\section*{Deprotection leakage below the neutralisation point}

Acid and base share a small region of photoresist during a bake. The base outnumbers the acid, so all the acid is eventually neutralised. Before that happens, each acid molecule can remove protecting groups. This guide derives how many protected groups survive. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Let $h(t)$, $q(t)$ and $m(t)$ be the number densities of acid, base quencher and protected groups. Time $t$ starts with the bake, and the subscript $0$ marks values at $t=0$. The premises are:

\begin{enumerate}
\item The region is uniform and exchanges no acid, quencher or protected groups with its surroundings.
\item One acid neutralises one quencher, irreversibly, at the rate $k_n h q$ per unit volume.
\item Deprotection is irreversible and proceeds at the rate $k_d h m$ per unit volume. It is catalytic: the acid is returned after each event.
\item No other reaction creates or removes the three species.
\item The temperature is constant, and $k_n$ and $k_d$ are positive constants with the unit of volume per time.
\item The base is in excess, $0<h_0<q_0$, and $m_0>0$.
\end{enumerate}

The \emph{neutralisation point} is the composition $h_0=q_0$, so premise 6 places the region below it. Two dimensionless ratios will carry the result:
\begin{equation}
r=\frac{h_0}{q_0},\qquad \kappa=\frac{k_d}{k_n},\qquad 0<r<1 .
\label{eq:ratios}
\end{equation}

\textbf{Predict.} Which species lose molecules in a neutralisation event, and which in a deprotection event? Turn your answer into three rate equations.

Neutralisation removes one acid and one quencher. Deprotection removes one protected group and leaves the acid count unchanged. Therefore
\begin{equation}
\frac{dh}{dt}=-k_n h q,\qquad
\frac{dq}{dt}=-k_n h q,\qquad
\frac{dm}{dt}=-k_d h m .
\label{eq:rates}
\end{equation}

\subsection*{2. A quantity that does not change}

\textbf{Predict.} The first two right-hand sides in \eqref{eq:rates} are identical. Which combination of $h$ and $q$ must then stay constant?

Subtracting the first equation from the second gives $d(q-h)/dt=0$. The excess of base is conserved:
\begin{equation}
q(t)-h(t)=D,\qquad D=q_0-h_0=q_0(1-r)>0 .
\label{eq:excess}
\end{equation}

We shall divide by the densities, so their signs matter. Each equation in \eqref{eq:rates} is linear in its own variable, and integrating it gives
\begin{equation}
\begin{aligned}
h(t)&=h_0\exp\Bigl(-k_n\int_0^t q\,dt'\Bigr),\\
q(t)&=q_0\exp\Bigl(-k_n\int_0^t h\,dt'\Bigr),\\
m(t)&=m_0\exp\Bigl(-k_d\int_0^t h\,dt'\Bigr).
\end{aligned}
\label{eq:positive}
\end{equation}
An exponential of a finite number is positive, so all three densities stay positive at every finite time. Their logarithms are therefore defined.

\subsection*{3. How the acid disappears}

\textbf{Predict.} Divide the acid equation by $h$ and the quencher equation by $q$. What does the difference of the two results tell you about $h/q$?

The divisions give
\begin{equation}
\frac{d\ln h}{dt}=-k_n q,\qquad \frac{d\ln q}{dt}=-k_n h .
\label{eq:logs}
\end{equation}
Subtracting the second from the first and using \eqref{eq:excess},
\begin{equation}
\frac{d}{dt}\ln\frac{h}{q}=-k_n(q-h)=-k_n D .
\label{eq:ratio-rate}
\end{equation}
The right-hand side is constant. Integration from $0$ to $t$, with $h/q=r$ at the start, yields
\begin{equation}
\frac{h}{q}=rE(t),\qquad E(t)=e^{-k_n D t}.
\label{eq:ratio}
\end{equation}

This ratio and the difference \eqref{eq:excess} determine both densities. Substituting $h=rEq$ into $q-h=D$ gives $q(1-rE)=D$, hence
\begin{equation}
q(t)=\frac{D}{1-rE(t)},\qquad
h(t)=\frac{D\,rE(t)}{1-rE(t)} .
\label{eq:densities}
\end{equation}
At $t=0$ we have $E=1$ and $D/(1-r)=q_0$, so the formulas return $q_0$ and $rq_0=h_0$. As $t\to\infty$, $E\to0$, so $h\to0$ and $q\to D$. The acid vanishes and the excess base remains.

\subsection*{4. The protected groups follow the quencher}

\textbf{Predict.} A quencher molecule disappears with probability $k_n h\,dt$ in a short interval. A protected group disappears with probability $k_d h\,dt$. Can you relate $m$ to $q$ without integrating $h$ over time?

Dividing the third equation in \eqref{eq:rates} by $m$ and comparing it with the second equation in \eqref{eq:logs},
\begin{equation}
\frac{d\ln m}{dt}=-k_d h=\frac{k_d}{k_n}\,(-k_n h)=\kappa\,\frac{d\ln q}{dt}.
\label{eq:link}
\end{equation}
Since $\kappa$ is constant, both sides can be integrated from $0$ to $t$:
\begin{equation}
\ln\frac{m(t)}{m_0}=\kappa\ln\frac{q(t)}{q_0},
\qquad\text{so}\qquad
\frac{m(t)}{m_0}=\left(\frac{q(t)}{q_0}\right)^{\kappa}.
\label{eq:power}
\end{equation}
The surviving quencher fraction thus records the acid exposure that the protected groups have received.

Insert $q(t)$ from \eqref{eq:densities} and $D/q_0=1-r$ from \eqref{eq:excess}:
\begin{equation}
\frac{m(t)}{m_0}=\left(\frac{1-r}{1-r\,e^{-k_n D t}}\right)^{\kappa}.
\label{eq:finite}
\end{equation}

\textbf{Predict.} What remains of \eqref{eq:finite} after a long bake?

A long bake means the limit $k_n D t\to\infty$. The exponential then tends to zero, the denominator tends to $1$, and
\begin{equation}
\boxed{\;\frac{m_\infty}{m_0}=\left(1-\frac{h_0}{q_0}\right)^{k_d/k_n}\;}
\label{eq:result}
\end{equation}
This is the protected fraction left below the neutralisation point.

\subsection*{5. A second route through the acid exposure}

The last line of \eqref{eq:positive} shows that the protected groups respond to the time integral of the acid density. Define the total exposure
\begin{equation}
A=\int_0^\infty h(t)\,dt .
\label{eq:area}
\end{equation}

\textbf{Predict.} Which substitution makes this integral elementary when $h$ is taken from \eqref{eq:densities}?

Use $E$ itself as the variable. From $dE=-k_nDE\,dt$ we have $D E\,dt=-dE/k_n$. As $t$ runs from $0$ to $\infty$, $E$ runs from $1$ to $0$. Reversing the limits absorbs the minus sign:
\begin{equation}
A=\frac{1}{k_n}\int_0^1\frac{r\,dE}{1-rE}
=-\frac{1}{k_n}\ln(1-r).
\label{eq:area-result}
\end{equation}
Then $m_\infty/m_0=e^{-k_dA}=(1-r)^{\kappa}$, in agreement with \eqref{eq:result}.

\textbf{Predict.} Suppose you had held the base density at $q_0$ throughout. Would you have overestimated or underestimated the exposure?

With $q=q_0$ the acid would decay as $h_0e^{-k_nq_0t}$, and its exposure would be
\begin{equation}
A_{\mathrm{c}}=\int_0^\infty h_0e^{-k_nq_0t}\,dt=\frac{h_0}{k_nq_0}=\frac{r}{k_n}.
\label{eq:constant-base}
\end{equation}
The integrand in \eqref{eq:area-result} exceeds $r$ for every $E>0$, so $A>A_{\mathrm{c}}$. The constant-base estimate is too low because neutralisation consumes base and thereby slows the removal of the remaining acid.

\subsection*{6. What excess base does and does not prevent}

Define the leakage as the fraction of protected groups lost after the long bake:
\begin{equation}
L=1-\frac{m_\infty}{m_0}=1-(1-r)^\kappa .
\label{eq:leakage}
\end{equation}
Since $0<1-r<1$ and $\kappa>0$, the leakage lies strictly between $0$ and $1$. Excess base ends the deprotection, but it does not restore groups removed while acid was present.

\textbf{Predict.} At fixed $r$ and $k_d$, what happens to $L$ if quenching is made slower?

Differentiate \eqref{eq:leakage} with respect to $\kappa$:
\begin{equation}
\frac{\partial L}{\partial\kappa}=-(1-r)^\kappa\ln(1-r)>0 .
\label{eq:slope}
\end{equation}
The sign follows from $\ln(1-r)<0$. Reducing $k_n$ raises $\kappa$ and therefore raises the leakage. In the opposite limit, $k_n\to\infty$ at fixed $k_d$, we have $\kappa\to0$ and $L\to0$. Subtracting acid from base before the bake, and letting the surplus base protect every group, amounts to taking this limit.

The word ``slow'' refers to a comparison between two reactions. If $k_n$ and $k_d$ are reduced by the same factor, $\kappa$ and $L$ remain the same. The approach to the limit takes longer, because $k_nD$ is smaller.

\textbf{Predict.} If $h_0$ and $q_0$ are both doubled, does the long-bake leakage change? What if $q_0$ alone is doubled?

Doubling both leaves $r$ and hence $L$ unchanged. The higher acid density is offset by its faster removal. Doubling $q_0$ alone halves $r$, which raises $1-r$ and lowers the leakage.

Equation \eqref{eq:leakage} also turns a leakage budget into a requirement on the quencher. Let $L_*$ be the largest leakage allowed, with $0<L_*<1$. The condition $L\le L_*$ reads $(1-r)^\kappa\ge1-L_*$. Taking logarithms and dividing by the negative number $\ln(1-r)$ reverses the inequality:
\begin{equation}
\frac{k_d}{k_n}\le\frac{\ln(1-L_*)}{\ln(1-r)},
\qquad\text{or}\qquad
k_n\ge k_d\,\frac{\ln(1-r)}{\ln(1-L_*)} .
\label{eq:budget}
\end{equation}

\subsection*{7. At and above the neutralisation point}

\textbf{Predict.} Replace premise 6 by $h_0=q_0$. Does any protected fraction survive an unlimited bake?

Now $D=0$, so $q=h$ and $dh/dt=-k_nh^2$. Hence $d(1/h)/dt=k_n$, and integration gives
\begin{equation}
h(t)=\frac{h_0}{1+k_nh_0t},\qquad
\frac{m(t)}{m_0}=\left(1+k_nh_0t\right)^{-\kappa}.
\label{eq:critical}
\end{equation}
The second formula follows from \eqref{eq:power}, whose derivation did not use the sign of $D$. The protected fraction tends to zero as a power of time.

For $h_0>q_0$, the relation $h=q+(h_0-q_0)$ keeps the acid density above $h_0-q_0$. By \eqref{eq:positive}, $m(t)\le m_0e^{-k_d(h_0-q_0)t}$, which also tends to zero. Under the remaining premises, a nonzero protected fraction survives an unlimited bake precisely when $h_0<q_0$.

\subsection*{8. Numerical illustration: a nominally dark space}

A grating is exposed at a wavelength of 193 nm. The nominally dark space is meant to keep its protected groups, but it contains some acid, with $h_0/q_0=0.3$. We treat this space as a uniform region obeying the premises of Section 1.

The model parameters are assumed: $q_0=0.05\,\mathrm{nm^{-3}}$, $k_n=2\,\mathrm{nm^3\,s^{-1}}$, $k_d=1\,\mathrm{nm^3\,s^{-1}}$ and a bake time of 60 s. They give $\kappa=0.500$ and an excess base density $D=0.0350\,\mathrm{nm^{-3}}$.

\textbf{Predict.} The base can neutralise all the acid. Estimate the protected fraction that survives before evaluating \eqref{eq:result}.

The long-bake result is
\begin{equation}
\frac{m_\infty}{m_0}=(1-0.3)^{0.500}=0.837,
\qquad L=0.163.
\label{eq:number}
\end{equation}
For the stated bake time, $e^{-k_nDt}=0.0150$, and \eqref{eq:finite} gives a protected fraction of 0.839, or a leakage of 0.161. The constant-base exposure \eqref{eq:constant-base} would give the lower long-bake leakage $1-e^{-\kappa r}=0.139$.

Now assume a leakage budget $L_*=0.05$. Equation \eqref{eq:budget} requires
\begin{equation}
k_n\ge 6.95\,\mathrm{nm^3\,s^{-1}},
\label{eq:number-budget}
\end{equation}
which is 3.48 times the assumed value. At the same acid-to-base ratio and the same $k_d$, this model dark space meets its budget through faster quenching.

The long-bake leakage $L$ is plotted against $k_n$ for three acid-to-base ratios below the neutralisation point, with $k_d=1\,\mathrm{nm^3\,s^{-1}}$ held fixed. It falls towards zero as quenching becomes faster, and at any given $k_n$ it is larger for a larger $h_0/q_0$. The curve for $h_0/q_0=0.3$ meets the budget at the required $k_n$, where the other two still lie above it.

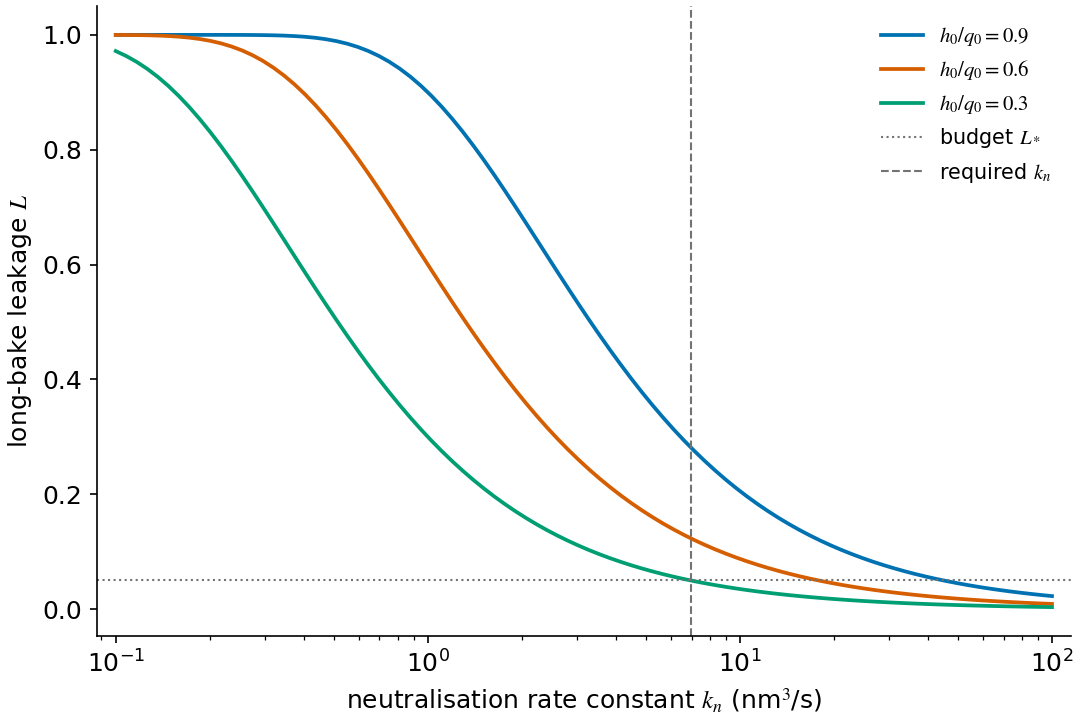

